## Superlinear self-heating and the power limit of a GaN transistor on a GaN substrate

The lattice conductivity of the substrate is taken to fall as a power of temperature. A rise in power then warms the material that must carry the heat away, and the channel temperature grows faster than linearly. If the exponent of the fall exceeds one, the growth ends at a finite power, beyond which the heat equation has no steady solution. Both statements follow from a change of variable that makes the equation linear.

### Premises and conventions

The transistor has one gate finger of width $W$ on a GaN slab of thickness $t$. The coordinate $x$ runs along the surface from source to drain, with its origin at the centre of the heated strip. The coordinate $z$ runs from the surface, $z=0$, down to the sink, $z=t$. The premises are as follows.

1. The slab is one homogeneous material with the isotropic conductivity
$$k(T)=k_0\left(\frac{T_0}{T}\right)^{n},\qquad n>1,\qquad T\ge T_0 ,$$
where $T$ is the absolute temperature and $k_0=k(T_0)$. Fourier's law holds, and the power law is taken to hold at every $T\ge T_0$.
2. The base is held at the sink temperature, $T=T_0$ at $z=t$.
3. The dissipated power $P$ is prescribed and enters uniformly through the strip $|x|<a$ of the surface. The flux density into the slab is $P/(2aW)$. The rest of the surface is adiabatic.
4. The end planes of the finger are adiabatic and nothing varies along the gate width, so the field is $T(x,z)$. The slab is wide, with $T\to T_0$ as $|x|\to\infty$, uniformly in $z$.
5. The temperature is continuous up to the surface, and there is no thermal boundary resistance.

The *channel temperature* $T_\mathrm{ch}$ is the highest temperature in the slab. The resistance $R_0$ is the peak temperature rise per unit power in the same geometry when the conductivity has the constant value $k_0$.

### Step 1: a variable that makes the problem linear

In the steady state, energy conservation inside the slab reads
$$\nabla\cdot\left[k(T)\nabla T\right]=0 .$$
Define the Kirchhoff variable, which has the dimension of a temperature rise, by
$$\varphi(T)=\frac{1}{k_0}\int_{T_0}^{T}k(T')\,dT' .$$
The chain rule gives $k_0\nabla\varphi=k(T)\nabla T$. The heat flux is therefore $-k_0\nabla\varphi$, and the conservation law becomes
$$\nabla^2\varphi=0 .$$

The boundary conditions become linear as well. At the base, $T=T_0$ means $\varphi=0$. On the surface, the prescribed flux is
$$-k_0\frac{\partial\varphi}{\partial z}=\frac{P}{2aW}\quad(|x|<a),\qquad \frac{\partial\varphi}{\partial z}=0\quad(|x|>a),$$
and $\varphi\to0$ as $|x|\to\infty$. These are the equations for the temperature rise in a slab of constant conductivity $k_0$.

They have at most one bounded solution. The difference of two solutions is harmonic, vanishes at the base and at large $|x|$, and has zero normal derivative on the surface. Its even reflection in $z=0$ is harmonic in $-t<z<t$; the two strip edges are removable singularities because the difference is bounded. The reflected function vanishes on the whole boundary and at infinity, so it is zero by the maximum principle.

Consequently, the peak value of $\varphi$ is $PR_0$, by the definition of $R_0$.

### Step 2: the resistance at constant conductivity

Consider first a unit of heat per unit time and per unit gate width that enters along the line $x=0$, $z=0$. With
$$C=\cosh\frac{\pi x}{2t},\qquad c=\cos\frac{\pi z}{2t},$$
the response is
$$g(x,z)=\frac{1}{2\pi k_0}\ln\frac{C+c}{C-c}.$$

To verify this, write $u=\pi(x+iz)/(4t)$. Since $|\cosh u|^2=(C+c)/2$ and $|\sinh u|^2=(C-c)/2$, the function $g$ is the real part of $(\pi k_0)^{-1}\ln\coth u$. It is therefore harmonic away from the source. At $z=t$, $c=0$ and $g=0$. For large $|x|$, the ratio in the logarithm tends to one and $g\to0$.

The downward flux density is
$$-k_0\frac{\partial g}{\partial z}=\frac{1}{2t}\,\frac{C\,\sin(\pi z/2t)}{C^2-c^2}.$$
Its integral over $x$ does not depend on $z$, because $g$ is harmonic and $\partial g/\partial x$ vanishes at large $|x|$. At the base the integral is
$$\frac{1}{2t}\int_{-\infty}^{\infty}\frac{dx}{\cosh(\pi x/2t)}=1 .$$
As $z\to0$, the flux density tends to zero at every $x\ne0$, while it stays non-negative and keeps unit integral. It thus concentrates at $x=0$, as a unit line source requires.

Superposition over the strip gives
$$\varphi(x,z)=\frac{P}{2aW}\int_{-a}^{a}g(x-x',z)\,dx' .$$

The maximum lies at the centre of the strip. For fixed $x$, $g$ decreases with $z$ because $c$ does, so the maximum over depth is at $z=0$. On the surface, for $x>0$ and $x\neq a$,
$$\frac{\partial\varphi}{\partial x}=\frac{P}{2aW}\left[g(x+a,0)-g(|x-a|,0)\right]<0,$$
because $g(x,0)$ decreases with $|x|$ and $x+a>|x-a|$. By symmetry, the peak is at $x=0$.

At the surface, $g(x,0)=(\pi k_0)^{-1}\ln\coth(\pi|x|/4t)$. Hence
$$R_0=\frac{\varphi(0,0)}{P}=\frac{1}{\pi k_0Wa}\int_0^a\ln\coth\frac{\pi x}{4t}\,dx .$$
For the integral, use
$$\ln\coth v=2\sum_{j=1,3,5,\dots}\frac{e^{-2jv}}{j},\qquad v>0,$$
and integrate term by term, which is allowed because all terms are positive:
$$R_0=\frac{4t}{\pi^2k_0Wa}\sum_{j=1,3,5,\dots}\frac{1-e^{-j\pi a/2t}}{j^2}.$$
The sum of $1/j^2$ over odd $j$ is $\pi^2/8$. With the dilogarithm $\mathrm{Li}_2(y)=\sum_{j\ge1}y^j/j^2$ and $y=e^{-\pi a/2t}$, the result is
$$R_0=\frac{4t}{\pi^2k_0Wa}\left[\frac{\pi^2}{8}-\frac{\mathrm{Li}_2(y)-\mathrm{Li}_2(-y)}{2}\right].$$
When $a/t\to\infty$, $y\to0$ and $R_0$ approaches $t/(2aWk_0)$, the resistance of a column under the strip.

### Step 3: back to temperature

For the power law with $n>1$, the integral in $\varphi(T)$ is
$$\varphi(T)=T_0^n\int_{T_0}^{T}T'^{-n}\,dT'
=\frac{T_0}{n-1}\left[1-\left(\frac{T_0}{T}\right)^{n-1}\right].$$
Since $d\varphi/dT=k(T)/k_0>0$, the highest temperature occurs where $\varphi$ is highest. Setting $\varphi(T_\mathrm{ch})=PR_0$ gives
$$\left(\frac{T_0}{T_\mathrm{ch}}\right)^{n-1}=1-\frac{(n-1)PR_0}{T_0}.$$
Taking the power $-1/(n-1)$ of both sides yields the channel temperature,
$$\boxed{\,T_\mathrm{ch}=T_0\left[1-\frac{(n-1)PR_0}{T_0}\right]^{-1/(n-1)}\,}$$
provided that the bracket is positive.

### Step 4: the power limit

The condition on the bracket is $P<P_\mathrm{max}$, with
$$\boxed{\,P_\mathrm{max}=\frac{T_0}{(n-1)R_0}\,}$$

This condition is necessary and sufficient for a steady solution.

*Necessity.* Suppose that a steady field with finite temperatures exists. Its Kirchhoff variable solves the linear problem, so its peak value is $PR_0$. Every finite temperature, however, satisfies
$$\varphi(T)<\frac{T_0}{n-1},$$
because $(T_0/T)^{n-1}>0$. Hence $PR_0<T_0/(n-1)$. For $P\ge P_\mathrm{max}$ this is a contradiction, and no steady field exists.

*Sufficiency.* For $P<P_\mathrm{max}$, the linear solution obeys $0\le\varphi\le PR_0<T_0/(n-1)$ throughout the slab. The relation $\varphi(T)$ can then be inverted at every point, and the resulting finite $T(x,z)$ satisfies the original equation and boundary conditions.

The origin of the limit is the finite area under the conductivity curve,
$$\int_{T_0}^{\infty}k(T)\,dT=\frac{k_0T_0}{n-1}.$$
The integral diverges for $n\le1$. In that case $\varphi(T)$ takes every non-negative value, and the same inversion gives a steady solution at every power. For $n=1$ the solution is $T_\mathrm{ch}=T_0\exp(PR_0/T_0)$.

### Step 5: how fast the temperature rises

Differentiating the channel temperature with respect to power gives
$$\frac{dT_\mathrm{ch}}{dP}
=R_0\left[1-\frac{(n-1)PR_0}{T_0}\right]^{-n/(n-1)}
=R_0\left(\frac{T_\mathrm{ch}}{T_0}\right)^n
=R_0\,\frac{k_0}{k(T_\mathrm{ch})}.$$
The differential resistance is thus $R_0$ multiplied by the factor by which the conductivity has fallen at the hottest point. It equals $R_0$ at $P=0$ and increases with power, so the heating is superlinear. The expansion at small power is
$$T_\mathrm{ch}=T_0+PR_0+\frac{n}{2}\frac{(PR_0)^2}{T_0}+\dots$$

A ceiling $T_\mathrm{c}$ on the channel temperature sets a lower power limit. Solving the channel formula for power gives
$$P_\mathrm{c}=P_\mathrm{max}\left[1-\left(\frac{T_0}{T_\mathrm{c}}\right)^{n-1}\right].$$

### Numerical illustration

Take a sink at $T_0=$ 300 K. The lattice thermal conductivity of wurtzite GaN at this temperature is $k_0=$ 210 W/(m K) (compiled value, Cormac Toher 2017), used here as an isotropic conductivity. The exponent $n=$ 1.4 is an assumed parameter, so the temperatures and power limits below are those of the model. The transistor has a gate width $W=$ 100 µm, a heated strip of half-width $a=$ 250 nm and a substrate thickness $t=$ 300 µm.

The formula of Step 2 gives
$$R_0=126\ \mathrm{K/W},$$
and the power limit is
$$P_\mathrm{max}=\frac{T_0}{(n-1)R_0}=5.94\ \mathrm{W},$$
or 59.4 W per millimetre of gate width.

The table compares the channel temperature with the constant-conductivity value $T_0+PR_0$. The last column is the differential resistance.

| $P$ (W) | $T_0+PR_0$ (K) | $T_\mathrm{ch}$ (K) | $dT_\mathrm{ch}/dP$ (K/W) |
|---:|---:|---:|---:|
| 0.5 | 363 | 374 | 172 |
| 1.0 | 426 | 476 | 241 |
| 1.5 | 489 | 621 | 350 |

At 1.0 W, the falling conductivity adds 49.4 K to the constant-conductivity result. The conductivity at the hottest point is then 110 W/(m K).

If the channel may not exceed $T_\mathrm{c}=$ 500 K, the permitted power is $P_\mathrm{c}=$ 1.10 W. A calculation with constant $k_0$ would permit 1.58 W, and at that power the channel would stand at 651 K, above the ceiling.

The channel temperature $T_\mathrm{ch}$ for falling conductivity is compared with the constant-conductivity value $T_0+PR_0$ in the figure, as a function of power at fixed $T_0=$ 300 K, $n=$ 1.4 and $R_0=$ 126 K/W. The two curves leave $P=0$ with the same slope, then separate increasingly as the power grows. The curve for falling conductivity reaches the ceiling $T_\mathrm{c}=$ 500 K first, at 1.10 W instead of 1.58 W.

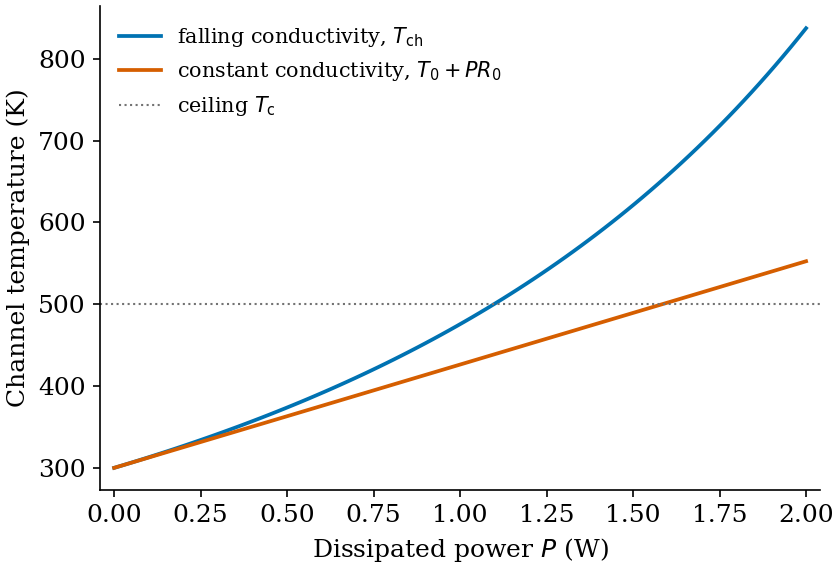

